\section*{Model and conventions}

A void of area $\pi R^2$ passes through a uniform, unbounded, stress-free metal film, so that the problem is two-dimensional. The void is insulating and the metal has a uniform isotropic resistivity $\rho$. Far from the void a current density $j$ flows along $+x$, with field $E=\rho j$. The potential $\phi$ obeys Laplace's equation in the metal, has zero normal derivative on the void boundary, and tends to $-Ex$ at infinity.

Atoms move by diffusion along the boundary, at a uniform temperature $T$, with an isotropic diffusivity $D_s$ in a layer of thickness $\delta$. They have volume $\Omega$ and effective charge $-Ze$ with $Z>0$, so the electron wind pushes them against the field. The surface energy $\gamma$ is isotropic. Let $s$ be the arc length, $\kappa$ the curvature ($1/R$ for the circle) and $v$ the normal velocity, positive into the metal. The electrochemical potential of a surface atom is $\mu=-\gamma\Omega\kappa-Ze\phi$. The flux per unit film thickness is $J=-(M/\Omega)\,\partial_s\mu$, with $M=D_s\delta/k_BT$. Conservation of atoms, $v=\Omega\,\partial_sJ$, gives
\begin{equation}\label{eq:motion}
v=\partial_s^2\left(B\kappa+MZe\,\phi\right),\qquad B=M\gamma\Omega .
\end{equation}
The strength of the wind is measured by $W=MZeE$.

Polar coordinates are centred on a point that moves with the unperturbed void, and $\theta=0$, the front, lies along $+x$. The outline is
\begin{equation}\label{eq:outline}
r=R\,[1+h(\theta,t)],\qquad h=\sum_{n\ge1}\left(\epsilon_n\cos n\theta+\tilde\epsilon_n\sin n\theta\right).
\end{equation}
Equation \eqref{eq:motion} conserves the area, so $\epsilon_0=0$ to first order. The perturbation is taken to be smooth, with $|h|$, $|h'|$ and $|h''|$ much smaller than 1, where primes on $h$ denote $\partial_\theta$. All results on the perturbation are of first order in $h$.

\section*{Results}

\paragraph{Scaling.} The circle drifts without change of shape at the speed $U=2W/R$ along the field. Its perturbations depend on one number $\chi$ and one reduced time $\tau$:
\begin{equation}\label{eq:groups}
\chi=\frac{WR^2}{B}=\frac{R^2}{\ell^2},\qquad \ell=\sqrt{\frac{\gamma\Omega}{Ze\rho j}},\qquad \tau=\frac{Bt}{R^4}.
\end{equation}

\paragraph{Mode equations.} The cosine amplitudes obey
\begin{equation}\label{eq:modes}
\frac{d\epsilon_n}{d\tau}=\chi w_n\left(\epsilon_{n-1}-\epsilon_{n+1}\right)-d_n\epsilon_n,\qquad w_n=n(n-2),\quad d_n=n^2(n^2-1).
\end{equation}
The sine amplitudes obey the same equations separately, so it suffices to treat the cosines.

\paragraph{Stability.} At every finite $\chi$, each amplitude with $n\ge2$ tends to zero, though not necessarily monotonically. Write the eigenmodes as proportional to $\exp(-\lambda\tau)$. One shape eigenmode, the slow mode, has $\epsilon_2\ne0$ and the rate $\lambda_2=12$ at every current. The other shape eigenmodes have $\epsilon_2=0$ and $\mathrm{Re}\,\lambda\ge72$. The mode $n=1$ is a neutral translation.

\paragraph{Rates.} Let $\lambda_3$ be the rate of least modulus among the shape eigenmodes with $\epsilon_2=0$. Its limits are
\begin{equation}\label{eq:rates}
\lambda_3\simeq72+\frac{\chi^2}{7}\quad(\chi\to0),\qquad \lambda_3\simeq\Lambda\chi+c\quad(\chi\to\infty),
\end{equation}
with the pure numbers $\Lambda=4.669$ and $c=17.4$.

\paragraph{Shape of the slow mode.} Displacements are measured here from the void's own centre, that is, with the translation $\epsilon_1$ removed. In the slow mode the front is then displaced by $RA\epsilon_2$, and its curvature changes by $K\epsilon_2/R$. In a weak wind
\begin{equation}\label{eq:weakAK}
A\simeq1+\frac{\chi}{20}+\frac{\chi^2}{570},\qquad K\simeq3+\frac{2\chi}{5}.
\end{equation}
In a strong wind the mode contains all harmonics up to about $n_c=(6\chi)^{1/3}$, and
\begin{equation}\label{eq:strongAK}
A\simeq\Gamma(4/3)\,n_c-\frac52,\qquad K\simeq2\chi\left[1-\frac{2\Gamma(2/3)}{n_c}\right].
\end{equation}
For this mode the premise of small perturbations requires $K|\epsilon_2|\ll1$, a bound on $|\epsilon_2|$ that falls as $1/\chi$ in a strong wind. The crossover between weak and strong wind lies near $\chi=20$.

\section*{Dimensional analysis and drift}

The potential is $E$ times a function that has the dimension of length and is fixed by the outline. Equation \eqref{eq:motion} therefore contains the two coefficients $B$, of dimension length$^4$/time, and $W$, of dimension length$^2$/time. The area supplies $R$. Three quantities with two independent dimensions form one dimensionless group, which is $\chi$. Any characteristic time is then $R^4/B$ times a function of $\chi$, and any characteristic length is $R$ times a function of $\chi$.

For the circle the potential is
\begin{equation}
\phi_0=-E\left(r+\frac{R^2}{r}\right)\cos\theta ,
\end{equation}
which equals $-2ER\cos\theta$ on the boundary. The curvature is constant, so \eqref{eq:motion} gives $v=(2W/R)\cos\theta$. This is the normal velocity of a rigid translation at the speed $U=2W/R$.

\section*{Derivation of the mode equations}

By linearity it is enough to take $h=\epsilon f_n$, with $f_n=\exp(in\theta)$ and $n\ge1$. The real and imaginary parts give the cosine and sine families. The boundary is insulating when $\partial_r\phi-r^{-2}(\partial_\theta r)\,\partial_\theta\phi=0$ on it. For $\phi=\phi_0+\phi_1$, the first order of this condition is
\begin{equation}
\partial_r\phi_1\big|_{R}=2E\,(h\sin\theta)'=E\epsilon\left[(n+1)f_{n+1}-(n-1)f_{n-1}\right].
\end{equation}
The bounded harmonic function with this derivative is, up to a constant,
\begin{equation}
\phi_1=ER\,\epsilon\left[(R/r)^{n-1}f_{n-1}-(R/r)^{n+1}f_{n+1}\right].
\end{equation}
Since $\partial_r\phi_0$ vanishes at $r=R$, the potential on the displaced boundary is $\phi_0+\phi_1$ evaluated at $r=R$. With $\partial_s=R^{-1}(1-h)\,\partial_\theta$, the wind term of \eqref{eq:motion} becomes
\begin{equation}
v_w=U\left[\cos\theta-2h\cos\theta-h'\sin\theta\right]+\frac{U\epsilon}{2}\left[(n+1)^2f_{n+1}-(n-1)^2f_{n-1}\right].
\end{equation}
The curvature is $\kappa=(1-h-h'')/R$, so the capillary term is $v_c=-Bd_nh/R^3$.

The $x$ component of the normal is $\cos\theta+h'\sin\theta$. In the moving frame, therefore, $R\,\partial_th=v_w+v_c-U(\cos\theta+h'\sin\theta)$. The terms in $h\cos\theta$ and $h'\sin\theta$ add to $-2U(h\sin\theta)'$, which turns each factor $(n\pm1)^2$ into $(n\pm1)^2-2(n\pm1)=w_{n\pm1}$. Hence
\begin{equation}
R\,\partial_th=\frac{U\epsilon}{2}\left[w_{n+1}f_{n+1}-w_{n-1}f_{n-1}\right]-\frac{B}{R^3}\,d_n\epsilon f_n .
\end{equation}
Multiplying by $R^3/B$, using $UR^3/2B=\chi$ and collecting the contributions to each harmonic gives \eqref{eq:modes}. The coefficients are real, so cosines and sines do not mix.

\section*{Proof of stability}

Because $w_2=0$, the elliptical amplitude receives nothing from its neighbours:
\begin{equation}
\epsilon_2(\tau)=\epsilon_2(0)\exp(-12\tau).
\end{equation}
For the same reason $\epsilon_1$ does not act on the shape. It obeys $d\epsilon_1/d\tau=\chi\epsilon_2$, so an initial ellipticity leaves a permanent shift $R\chi\epsilon_2(0)/12$ along the field.

For the remaining amplitudes define the norm $\|\epsilon\|^2=\sum_{n\ge3}\epsilon_n^2/w_n$, whose weights are positive. Multiply \eqref{eq:modes} by $\epsilon_n/w_n$ and sum over $n\ge3$. The wind terms cancel in pairs, apart from the first:
\begin{equation}\label{eq:energy}
\frac12\frac{d}{d\tau}\|\epsilon\|^2=\chi\epsilon_2\epsilon_3-\sum_{n\ge3}\frac{d_n}{w_n}\,\epsilon_n^2 .
\end{equation}
Now $d_n\ge d_3=72$ and $|\epsilon_3|\le\sqrt3\,\|\epsilon\|$, so $d\|\epsilon\|/d\tau\le\sqrt3\,\chi|\epsilon_2|-72\|\epsilon\|$. Integration gives
\begin{equation}\label{eq:bound}
\|\epsilon(\tau)\|\le\|\epsilon(0)\|\exp(-72\tau)+\frac{\sqrt3\,\chi}{60}\,|\epsilon_2(0)|\left[\exp(-12\tau)-\exp(-72\tau)\right].
\end{equation}
Since $|\epsilon_n|\le\sqrt{w_n}\,\|\epsilon\|$, every shape amplitude tends to zero at any finite $\chi$. The decay need not be monotonic: an initial pure ellipse has $\epsilon_3=0$ and $d\epsilon_3/d\tau=3\chi\epsilon_2$.

An eigenmode with $\epsilon_2=0$ satisfies
\begin{equation}\label{eq:eigen}
\lambda\epsilon_n=d_n\epsilon_n+\chi w_n\left(\epsilon_{n+1}-\epsilon_{n-1}\right),\qquad n\ge3 .
\end{equation}
After multiplication by $\epsilon_n^*/w_n$ and summation, the wind contributes a purely imaginary term. Thus $\mathrm{Re}\,\lambda$ is a weighted mean of the $d_n$ and is at least 72.

The shape of the slow mode is $\epsilon_n=p_n\epsilon_2$ for $n\ge2$, with $p_2=1$. Setting $\lambda=12$ and using $d_n-12=(n^2-4)(n^2+3)$ gives, for $n\ge3$,
\begin{equation}\label{eq:slow}
\chi\left(p_{n-1}-p_{n+1}\right)=g_np_n,\qquad g_n=\frac{d_n-12}{w_n}=(n+1)^2+2+\frac6n .
\end{equation}
The solution that decays at large $n$ is given by the continued fraction
\begin{equation}\label{eq:fraction}
\frac{p_n}{p_{n-1}}=\frac{\chi}{g_n+\chi\,p_{n+1}/p_n}.
\end{equation}
For $\chi>0$ all these $p_n$ are positive, so in this mode the displacement relative to the void's centre and the curvature change are largest at the front. There
\begin{equation}\label{eq:AK}
A=\sum_{n\ge2}p_n,\qquad K=\sum_{n\ge2}(n^2-1)\,p_n .
\end{equation}
Subtracting $p_n\epsilon_2(\tau)$ from any solution leaves a solution with no elliptical part. By \eqref{eq:bound} its norm falls at least as fast as $\exp(-72\tau)$. Any shape perturbation with $\epsilon_2(0)\ne0$ therefore approaches the slow mode.

\section*{Weak wind}

The substitution $\epsilon_n\to(-1)^n\epsilon_n$ reverses the sign of $\chi$ in \eqref{eq:eigen}, so the expansion of each rate about $d_n$ is even in $\chi$. The two matrix elements that link $n$ and $n+1$ have the product $-\chi^2w_nw_{n+1}$. Second-order perturbation theory then gives
\begin{equation}
\lambda_n\simeq d_n+\chi^2\left[\frac{w_nw_{n+1}}{d_{n+1}-d_n}-\frac{w_{n-1}w_n}{d_n-d_{n-1}}\right].
\end{equation}
With $d_{n+1}-d_n=2n(n+1)(2n+1)$, the first fraction is $(n-1)(n-2)/(4n+2)$, and the second is the same expression with $n-1$ in place of $n$. Their difference yields
\begin{equation}\label{eq:weak}
\lambda_n=n^2(n^2-1)+\frac{n^2-4}{4n^2-1}\,\chi^2+O(\chi^4).
\end{equation}
A weak wind thus raises every rate with $n\ge3$. The case $n=3$ is the first limit in \eqref{eq:rates}.

For the slow mode, \eqref{eq:fraction} expands as
\begin{equation}\label{eq:tail}
\frac{p_n}{p_{n-1}}\simeq\frac{\chi}{g_n}\left(1-\frac{\chi^2}{g_ng_{n+1}}\right),\qquad g_n\gg\chi .
\end{equation}
With $g_3=20$ and $g_4=57/2$, the leading terms are $p_3\simeq\chi/20$ and $p_4\simeq\chi^2/570$. Inserting them in \eqref{eq:AK} gives \eqref{eq:weakAK}.

\section*{Strong wind}

\subsection*{Ranges of the mode number}

The limit $\chi\to\infty$ is treated by matching expansions in different ranges of $n$. For $1\ll n\ll\sqrt\chi$ and amplitudes that vary smoothly with $n$, equation \eqref{eq:modes} reduces to
\begin{equation}
\partial_\tau\epsilon+2\chi n^2\,\partial_n\epsilon=-n^4\epsilon .
\end{equation}
The wind carries a disturbance toward higher harmonics at the rate $dn/d\tau=2\chi n^2$. On the way from $n_0$ to $n$ its amplitude is multiplied by $\exp[-(n^3-n_0^3)/6\chi]$, so capillarity removes it near $n_c=(6\chi)^{1/3}$. The journey takes a reduced time of about $1/(2\chi n_0)$ when $n_0\ll n_c$. This sets rates of order $\chi$.

For a rate of order $\chi$ or less, and $\chi^{1/4}\ll n\ll\sqrt\chi$, equation \eqref{eq:eigen} becomes $\epsilon_{n+1}-\epsilon_{n-1}\simeq-(n^2/\chi)\,\epsilon_n$. Around $n_c$ its two solutions are $\exp(-n^3/n_c^3)$ and $(-1)^n\exp(+n^3/n_c^3)$. The second keeps growing at larger $n$ and is excluded. The matching condition for the range $n\ll n_c$ is therefore that the amplitudes have no part that alternates in sign at large $n$. Beyond a second crossover, at $n\sim\sqrt\chi=R/\ell$, one has $g_n\gg\chi$, and the slow mode falls off according to \eqref{eq:tail}.

\subsection*{Leading rate}

Put $\lambda=\Lambda\chi+c+\dots$ and $\epsilon_n=a_n+b_n/\chi+\dots$ in \eqref{eq:eigen}. The leading order is
\begin{equation}\label{eq:outer}
w_n\left(a_{n+1}-a_{n-1}\right)=\Lambda a_n,\qquad a_2=0,\quad a_3=1 .
\end{equation}
Since $\sum1/w_n$ converges, $a_n$ tends to a constant plus a constant times $(-1)^n$. Introduce, for $0<\xi<1$,
\begin{equation}
G(\xi)=\sum_{n\ge3}(-1)^{n+1}a_n\xi^n,\qquad F(\xi)=\left(\xi^{-1}-\xi\right)G(\xi).
\end{equation}
An alternating part of $a_n$ would give $G$ a pole at $\xi=1$, so the matching condition is $F(1)=0$. The operator $\xi^3\partial_\xi\,\xi^{-1}\partial_\xi$ multiplies $\xi^n$ by $w_n$, and \eqref{eq:outer} becomes
\begin{equation}\label{eq:SL}
-\frac{d}{d\xi}\left(\frac1\xi\frac{dF}{d\xi}\right)=\frac{\Lambda F}{\xi^2(1-\xi^2)},\qquad F\sim\xi^2\ \ (\xi\to0),\qquad F(1)=0 .
\end{equation}
This is a Sturm--Liouville problem with positive coefficients, so its eigenvalues are real and positive. The lowest is the minimum of
\begin{equation}\label{eq:rayleigh}
\int_0^1\frac{(dF/d\xi)^2}{\xi}\,d\xi\Bigg/\int_0^1\frac{F^2}{\xi^2(1-\xi^2)}\,d\xi .
\end{equation}
The trial function $\xi^2(1-\xi)$ gives the upper bound $3/[8(3\ln2-2)]=4.720$. The Ritz method with the six functions $\xi^k(1-\xi^2)$, $k=2,\dots,7$, gives $\Lambda=4.669$.

\subsection*{First correction to the rate}

The next order of \eqref{eq:eigen} is
\begin{equation}
w_n\left(b_{n+1}-b_{n-1}\right)-\Lambda b_n=(c-d_n)\,a_n,\qquad b_2=0 .
\end{equation}
Multiply by $(-1)^na_n/w_n$ and sum from 3 to $N$. By \eqref{eq:outer} the left side telescopes to $(-1)^N(a_Nb_{N+1}-b_Na_{N+1})$. The matching condition makes the bracket a smooth function of $N$. Repeated averaging of neighbouring partial sums, which is Euler summation, therefore removes this term and leaves
\begin{equation}\label{eq:c}
c=\frac{\sum_{n\ge3}(-1)^n\,d_na_n^2/w_n}{\sum_{n\ge3}(-1)^n\,a_n^2/w_n},
\end{equation}
with both sums taken in Euler's sense. Twelve terms generated from \eqref{eq:outer} give $c=17.4$, which completes \eqref{eq:rates}.

\subsection*{The slow mode}

At fixed $n$, put $p_{n+1}/p_n=1-u_n/\chi$ in \eqref{eq:slow}. To leading order $u_{n-1}+u_n=g_n$. The solution without an alternating part has $u_2=g_3-g_4+g_5-\dots$, again in Euler's sense. The polynomial part of $g_n$ contributes 7 and the term $6/n$ contributes $6\ln2-3$, so
\begin{equation}\label{eq:p3}
p_3\simeq1-\frac{4+6\ln2}{\chi}.
\end{equation}
Every fixed harmonic likewise approaches the amplitude of the ellipse, $p_n\to1$.

For $n$ of order $n_c$, set $m=n+1$ and replace the difference in \eqref{eq:slow} by a derivative, which gives $-2\chi\,dp/dm=m^2p$. The third derivative dropped from the difference and the terms $2+6/n$ dropped from $g_n$ are both of relative order $n_c^{-2}$. To that order
\begin{equation}\label{eq:envelope}
p_n\simeq\exp\left[-(n+1)^3/n_c^3\right].
\end{equation}
By the midpoint rule the sums \eqref{eq:AK} become integrals over $m$ from $5/2$ to infinity. With $n^2-1=m^2-2m$ they are
\begin{equation}
A=\Gamma(4/3)\,n_c-\frac52+O(n_c^{-1}),\qquad K=\frac{n_c^3}{3}-\frac23\,\Gamma(2/3)\,n_c^2+O(n_c).
\end{equation}
Since $n_c^3/3=2\chi$, this is \eqref{eq:strongAK}.

At fixed $\theta\ne0$ the smoothly cut-off series $\sum_{n\ge2}p_n\cos n\theta$ tends to $-\tfrac12-\cos\theta$. That is the outline of a circle with a changed radius and a shifted centre. For $\epsilon_2>0$ the slow mode in a strong wind is therefore a slightly smaller circle carrying a narrow protrusion at the front. The width of the protrusion is of order $R/n_c=(R\ell^2/6)^{1/3}$.

\section*{Crossovers and the role of each parameter}

The weak-wind correction $\chi^2/7$ equals the capillary rate 72 at $\chi=22.4$. The strong-wind term $\Lambda\chi$ equals it at $\chi=15.4$. The weak-wind amplitude $p_3=\chi/20$ reaches its strong-wind limit 1 at $\chi=20$. Taking this last value as the crossover defines a radius at given current and a current density at given radius:
\begin{equation}\label{eq:cross}
R_\times=\sqrt{20}\,\ell,\qquad j_\times=\frac{20\,\gamma\Omega}{Ze\rho R^2}.
\end{equation}

Define the decay times $t_k=R^4/(B\lambda_k)$. Define also the length $R/K$, which is the elliptical amplitude $R\epsilon_2$ at which the first-order change of the front curvature equals $1/R$. Equations \eqref{eq:rates}--\eqref{eq:strongAK} give the following limits.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $\chi\ll20$ & $\chi\gg20$\\
\hline
$t_2$ & $R^4/(12B)$ & $R^4/(12B)$\\
$t_3$ & $[R^4/(72B)]\,(1-\chi^2/504)$ & $[R^2/(\Lambda W)]\,[1-c/(\Lambda\chi)]$\\
$Ut_2$ & $\chi R/6$ & $\chi R/6$\\
$Ut_3$, leading term & $\chi R/36$ & $2R/\Lambda$\\
$R/K$ & $(R/3)\,(1-2\chi/15)$ & $[\ell^2/(2R)]\,[1+2\Gamma(2/3)/n_c]$\\
\hline
\end{tabular}
\end{center}

\paragraph{Radius.} The time $t_2$ grows as $R^4$ at all sizes. The time $t_3$ grows as $R^4$ below $R_\times$ and as $R^2$ above it. The amplitude scale $R/K$ grows as $R$ for small voids and falls as $1/R$ for large ones.

\paragraph{Current.} The time $t_2$ does not depend on $j$. The time $t_3$ is shortened by a term in $j^2$ below $j_\times$ and falls as $1/j$ above it. The ratio $t_2/t_3$ accordingly goes from 6 to $\Lambda\chi/12$.

\paragraph{Surface energy.} For large $\gamma$ both times scale as $1/\gamma$. As $\gamma\to0$, the time $t_2$ diverges while $t_3$ tends to $R^2/(\Lambda W)$, which is free of $\gamma$. In this limit the transport to $n_c$ sets the rate, and $\gamma$ sets the width $R/n_c\propto\gamma^{1/3}$ at which the disturbance is removed.

\paragraph{Mobility.} The factor $M$ cancels from $\chi$. With $\gamma$, $\Omega$, $Z$ and $E$ held fixed, a change of $D_s$, $\delta$ or $T$ rescales all times by a common factor and leaves shapes and drift distances unchanged.

\section*{Numbers for a wind-dominated void}

A void in a silver film is represented here by a model metal film whose material parameters are all assumed, so the results are the model's and are not properties of silver. The assumed values are $\gamma=1$ J/m$^2$, $\Omega=0.02$ nm$^3$, $Z=20$, $\rho=3 \times 10^{-8}$ $\Omega\,$m, $D_s=10^{-12}$ m$^2$/s and $\delta=0.3$ nm. The conditions are $T=500$ K, $j=5 \times 10^{10}$ A/m$^2$ and $R=1000$ nm.

These give $E=1500$ V/m, $\ell=64.5$ nm and $\chi=240$, more than ten times the crossover value. The crossover lies at $R_\times=288$ nm for this current, or at $j_\times=4.16 \times 10^{9}$ A/m$^2$ for this radius.

The next table compares the limiting forms with numerical solutions of \eqref{eq:eigen} and \eqref{eq:slow} on the modes $3\le n\le28$. Its columns are a weak wind, the crossover and the model film.

\begin{center}
\begin{tabular}{lccc}
\hline
$\chi$ & $2$ & $20$ & $240$\\
\hline
$\lambda_3$, numerical & $72.57$ & $119.7$ & $1140.0$\\
$\lambda_3$, weak wind & $72.57$ & $129.1$ & --\\
$\lambda_3$, strong wind & -- & $110.8$ & $1139.5$\\
$A$, numerical & $1.107$ & $2.22$ & $7.51$\\
$A$, weak wind & $1.107$ & $2.70$ & --\\
$A$, strong wind & -- & $1.90$ & $7.59$\\
\hline
\end{tabular}
\end{center}

At the crossover the numerical values lie between the two limiting forms. For the model film the strong-wind forms reproduce $\lambda_3$ within one part in a thousand and $A$ within 2 percent.

Over what range of $\chi$ does each limiting form describe the rate $\lambda_3$? The figure shows the numerical rate, which depends on $\chi$ alone, with the two limits \eqref{eq:rates}: it follows the weak-wind form at small $\chi$, passes between the two near the crossover at $\chi=20$, and has joined the strong-wind form well before the model film's $\chi=240$. The slow-mode rate $\lambda_2$ does not change, so the gap between the two rates widens as the wind grows.

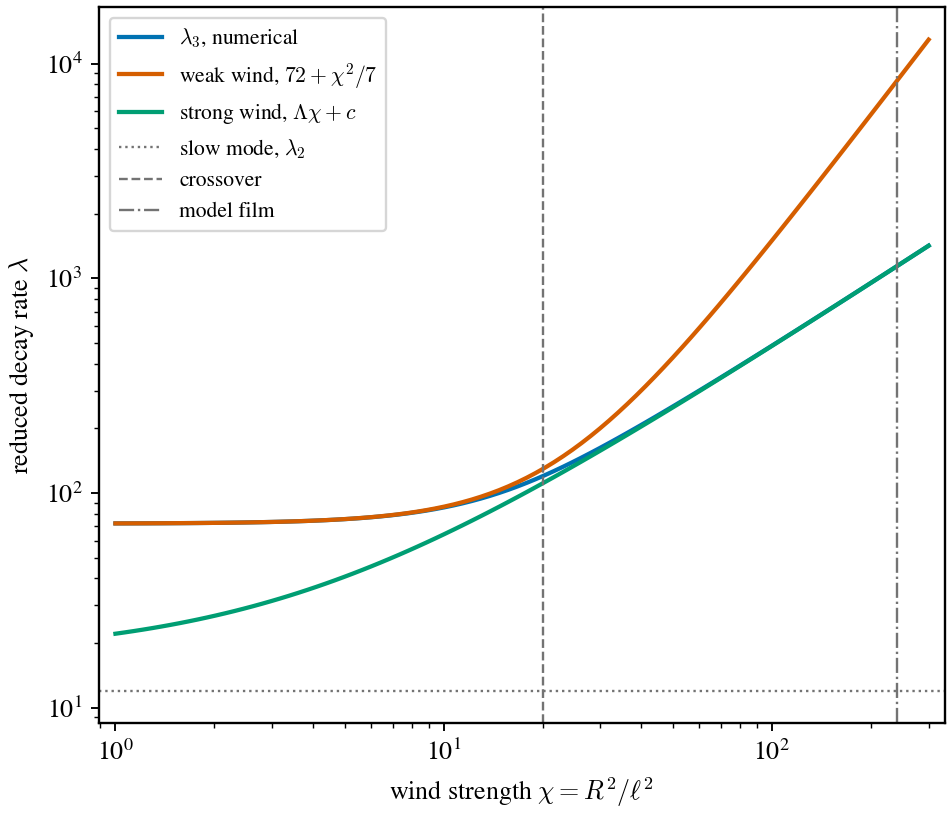

The model void drifts at $U=0.418$ nm/s. The mode with rate $\lambda_3$ decays in $t_3=1010$ s, during which the void moves $0.422$ radii. The slow mode decays in $t_2=9.59 \times 10^{4}$ s, during which the void moves $40.1$ radii. The slow mode extends to $n_c=11.3$, which corresponds to a protrusion of width scale $R/n_c=88.5$ nm. Its curvature factor is $K=355$ numerically, against $365$ from \eqref{eq:strongAK}. For the slow mode of this void, the premise of small perturbations therefore requires an elliptical amplitude $R|\epsilon_2|$ much smaller than $R/K=2.82$ nm.